# Noise of a one-way subthreshold write in a one-transistor cell

**Conventions and premises for all problems.** An n-channel access transistor joins a bit line to a storage node of constant capacitance $C_s$. The gate is unboosted and held at a fixed voltage, the bit line is held at a fixed voltage, and a high level is being written. Electrons leave the node for the bit line, so the node voltage rises.

- $v(t)$ is the rise of the node voltage since $t=0$, the instant at which the subthreshold stage begins; $v(0)=0$. The bit line lies $v_B$ above the initial node voltage.
- $q>0$ is the elementary charge and $U=kT/q$ the thermal voltage. Currents are positive when they raise $v$.
- The channel is in weak inversion with Boltzmann statistics, and the gate and substrate fix its surface potential. The electron density at each channel end then carries the factor $e^{-V/U}$, where $V$ is the voltage of the adjoining terminal.
- Transport is by diffusion. Given $v$, the electrons crossing in each direction form independent Poisson streams, and the transit time is short compared with the time over which $v$ changes.
- Leakage, gate noise and bit-line noise are left out of the model.

## Problem 1. The mean voltage

(a) Write the currents carried by the two electron streams. (b) Find the mean rise $\bar v(t)$ when the stream from the bit line is neglected. (c) State the condition for this neglect.

**Solution.** (a) The stream leaving the node is proportional to the electron density at the node end of the channel, and the returning stream to the density at the bit-line end. With $I_0$ the forward current at $t=0$,

$$I_f=I_0e^{-v/U},\qquad I_r=I_0e^{-v_B/U}.$$

The net current is $I_f-I_r$.

(b) Without $I_r$, and without fluctuations, charge conservation gives

$$C_s\frac{d\bar v}{dt}=I_0e^{-\bar v/U}.$$

Separating the variables and integrating from zero,

$$U\left(e^{\bar v/U}-1\right)=\frac{I_0t}{C_s}.$$

Hence

$$\bar v(t)=U\ln\left(1+\frac{t}{t_0}\right),\qquad t_0=\frac{C_sU}{I_0}=\frac{C_s\,kT}{qI_0}.$$

The mean current follows as

$$\bar I(t)=\frac{I_0}{1+t/t_0}.$$

(c) The ratio of the returning to the leaving stream is

$$p=\frac{I_r}{I_f}=e^{(\bar v-v_B)/U}=\left(1+\frac{t}{t_0}\right)e^{-v_B/U}.$$

The write is one-way while $p\ll1$. The last form uses the one-way mean and therefore holds under this same condition.

## Problem 2. The balance of the variance

Let $u=v-\bar v$ be the deviation from the mean and $\sigma^2=\langle u^2\rangle$. Derive the differential equation for $\sigma^2$ in a one-way write, for $|u|\ll U$.

**Solution.** Each departing electron raises the node by $q/C_s$. During $dt$ the number of departures $dN$ is a Poisson variable. Its conditional mean and its conditional variance are both $I_f(v)\,dt/q$.

To first order in $u$,

$$I_f(\bar v+u)=\bar I\left(1-\frac{u}{U}\right).$$

A node that is too high therefore charges more slowly, and the deviation is damped at the rate

$$g=\frac{\bar I}{C_sU}.$$

Write $\xi$ for $dN$ minus its conditional mean. Then

$$u(t+dt)=u(t)\,(1-g\,dt)+\frac{q}{C_s}\,\xi.$$

Square this and average. The cross term vanishes because $\xi$ has zero mean for every given $u$. To leading order in the noise, $\langle\xi^2\rangle=\bar I\,dt/q$. Keeping terms of first order in $dt$,

$$\frac{d\sigma^2}{dt}=-\frac{2\bar I}{C_sU}\,\sigma^2+\frac{q\bar I}{C_s^2}.$$

The source term corresponds to white current noise with correlation $q\bar I\,\delta(t-t')$, which is a one-sided spectral density of $2q\bar I$.

## Problem 3. The half-kTC result

Solve the balance for an initial variance $\sigma_0^2$. Give the result for a noiseless start, its early and late limits, and the late variance of the stored charge.

**Solution.** From Problem 1,

$$\frac{\bar I}{C_sU}=\frac{1}{t_0+t}.$$

Put $s=t_0+t$ and use $qU=kT$. The balance becomes

$$\frac{d\sigma^2}{ds}+\frac{2}{s}\,\sigma^2=\frac{kT}{C_s}\,\frac1s.$$

Multiplication by $s^2$ makes the left side a total derivative:

$$\frac{d}{ds}\left(s^2\sigma^2\right)=\frac{kT}{C_s}\,s.$$

Integrating from $t_0$ to $t_0+t$ and dividing by $s^2$,

$$\sigma^2(t)=\frac{\sigma_0^2}{(1+t/t_0)^2}+\frac{kT}{2C_s}\left[1-\left(1+\frac{t}{t_0}\right)^{-2}\right].$$

For a noiseless start, $\sigma_0=0$ and

$$\boxed{\sigma^2(t)=\frac{kT}{2C_s}\left[1-\left(1+\frac{t}{t_0}\right)^{-2}\right]}$$

*Early limit.* For $t\ll t_0$ the bracket is $2t/t_0$ to first order, so

$$\sigma^2\simeq\frac{kT\,t}{C_st_0}=\frac{qI_0t}{C_s^2}.$$

This is the variance of a Poisson count with mean $I_0t/q$, multiplied by $(q/C_s)^2$. Damping has not yet acted.

*Late limit.* For $t\gg t_0$, within the one-way regime, $\sigma^2\to kT/(2C_s)$. The initial variance is forgotten as $(1+t/t_0)^{-2}$. The charge variance is

$$C_s^2\sigma^2\to\tfrac12\,kTC_s.$$

At $t=9t_0$ the bracket equals $1-1/100$, so a write from a noiseless start is then one hundredth short of its limiting variance.

## Problem 4. From one half to one

Restore the returning stream. Take a noiseless start with $p\to0$, and find $S=C_s\sigma^2/(kT)$ as a function of $p=I_r/I_f$, with both currents evaluated at the mean voltage. Explain the factor one half.

**Solution.** The bit-line voltage is fixed, so $I_r$ does not depend on $v$ and adds no damping. Its independent Poisson stream does add noise. The balance is now

$$\frac{d\sigma^2}{dt}=-\frac{2I_f}{C_sU}\,\sigma^2+\frac{q(I_f+I_r)}{C_s^2}.$$

In terms of $S$ and $p$,

$$\frac{dS}{dt}=\frac{I_f}{C_sU}\,(1+p-2S).$$

The mean obeys $C_s\,d\bar v/dt=I_f-I_r$. Since $p=e^{(\bar v-v_B)/U}$,

$$\frac{dp}{dt}=\frac pU\frac{d\bar v}{dt}=\frac{I_f}{C_sU}\,p(1-p).$$

Dividing the two rates eliminates time:

$$\frac{dS}{dp}=\frac{1+p-2S}{p(1-p)}.$$

The integrating factor is $p^2/(1-p)^2$, which gives

$$\frac{p^2}{(1-p)^2}\,S=\int_0^p\frac{x(1+x)}{(1-x)^3}\,dx=\frac{1}{(1-p)^2}-\frac{3}{1-p}-\ln(1-p)+2.$$

Therefore

$$S(p)=\frac{2p^2-p-(1-p)^2\ln(1-p)}{p^2}.$$

For $p\to0$, expansion of the logarithm gives $S\to\frac12$. At $p=\frac12$ the formula gives $S=\ln2$. For $p\to1$ the logarithmic term vanishes and $S\to1$, the equilibrium value $\sigma^2=kT/C_s$.

The factor one half is thus a matter of counting streams. Near equilibrium two equal streams supply noise while one supplies damping. In the one-way write the damping per unit of forward current is unchanged, but one of the two noise sources is missing.

How long does the value one half last as the node approaches the bit line? The plot shows $S(p)$ for a noiseless start with $p\to0$, on a logarithmic axis of $p$, between the one-way limit and the equilibrium value. The curve stays close to one half while $p\ll1$, has reached only 0.534 at $p=1/10$, and makes most of its rise to one in the last decade of $p$.

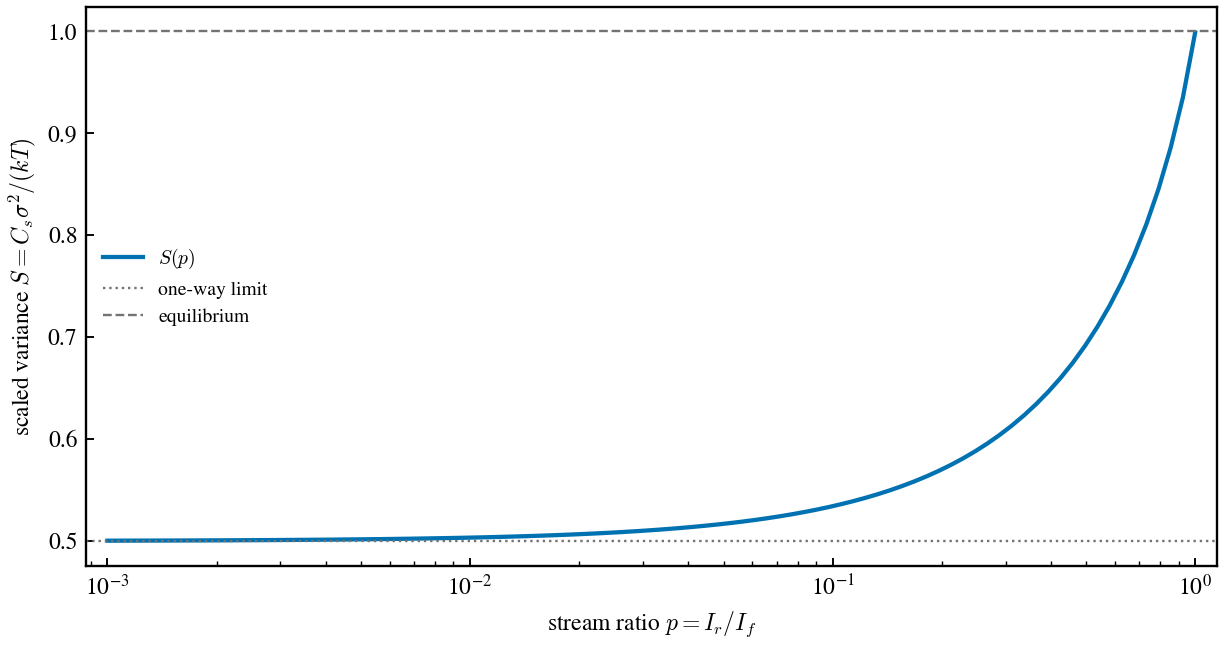

## Problem 5. A check by counting electrons

Verify the one-way result without linearising the current. Use $Y=e^{v/U}$ and the parameter $a=q/(C_sU)=q^2/(C_skT)$, with a noiseless start.

**Solution.** After $N$ departures $v=Nq/C_s$, so $Y=e^{aN}$. One departure changes $Y$ to $e^aY$. The departure rate is

$$\frac{I_f}{q}=\frac{I_0}{qY}=\frac{1}{a\,t_0\,Y}.$$

The mean of $Y$ grows at the average of rate times change, in which $Y$ cancels:

$$\frac{d\langle Y\rangle}{dt}=\frac{e^a-1}{a\,t_0}.$$

With $M=\langle Y\rangle$ and $M(0)=1$,

$$M=1+\frac{e^a-1}{a}\,\frac{t}{t_0}.$$

For the second moment,

$$\frac{d\langle Y^2\rangle}{dt}=\frac{e^{2a}-1}{a\,t_0}\,M.$$

Dividing by $dM/dt$ gives $d\langle Y^2\rangle/dM=(e^a+1)M$, hence

$$\langle Y^2\rangle=1+\frac{e^a+1}{2}\,(M^2-1).$$

Subtracting $M^2$ and dividing by it,

$$\frac{\operatorname{Var}Y}{M^2}=\frac{e^a-1}{2}\left(1-\frac{1}{M^2}\right).$$

This holds for any $a>0$ in the one-way model. For $a\ll1$ the relative spread of $Y$ is small, so $\delta v=U\,\delta Y/Y$ to first order. In the same limit $(e^a-1)/a\to1$ and $M\to1+t/t_0$. Thus

$$\sigma^2\to U^2\,\frac a2\left[1-\left(1+\frac{t}{t_0}\right)^{-2}\right].$$

Since $U^2a=qU/C_s=kT/C_s$, this is the boxed result of Problem 3. The small-noise condition is therefore $a\ll1$: the voltage step of one electron must be small compared with the thermal voltage.

## Problem 6. A cell at low temperature

A model cell at 77 K has $C_s=$ 5 fF and an initial subthreshold current $I_0=$ 100 pA. The bit line lies an assumed 0.3 V above the initial node voltage. The start is noiseless. Find the mean rise and the noise after 100 ns, 1000 ns and 10000 ns, and check both premises of the result.

**Solution.** The thermal voltage is $U=$ 6.64 mV. The time constant is

$t_0=C_sU/I_0=$ 332 ns.

*One-way premise.* The ratio $p$ grows with time. At the latest of the three times it is $p=$ 7.21 × 10⁻¹⁹, so the returning stream can be dropped throughout.

*Small-noise premise.* One electron moves the node by $q/C_s=$ 0.0320 mV, which gives $a=$ 0.00483. At equal $M$, the relative variance of $Y$ from Problem 5 exceeds its small-$a$ form by 0.24 percent.

The formulas of Problems 1 and 3 give the table. The last column is the standard deviation of the stored charge in electrons, $C_s\sigma/q$.

| $t$ (ns) | $\bar v$ (mV) | $\sigma^2/(kT/2C_s)$ | $\sigma$ (mV) | $C_s\sigma/q$ |
|---|---|---|---|---|
| 100 | 1.75 | 0.410 | 0.209 | 6.51 |
| 1000 | 9.22 | 0.938 | 0.316 | 9.85 |
| 10000 | 22.8 | 0.999 | 0.326 | 10.2 |

The one-way limit is

$\sqrt{kT/(2C_s)}=$ 0.326 mV, or 10.2 electrons.

From the noiseless start, the variance comes within one hundredth of its limit at $9t_0=$ 2990 ns. Full equilibrium with the bit line would give $\sqrt{kT/C_s}=$ 0.461 mV, larger by the factor $\sqrt2$.

**Answer.** The mean keeps rising logarithmically during the one-way write, while the noise settles at 0.326 mV rms, corresponding to a voltage variance of $kT/(2C_s)$.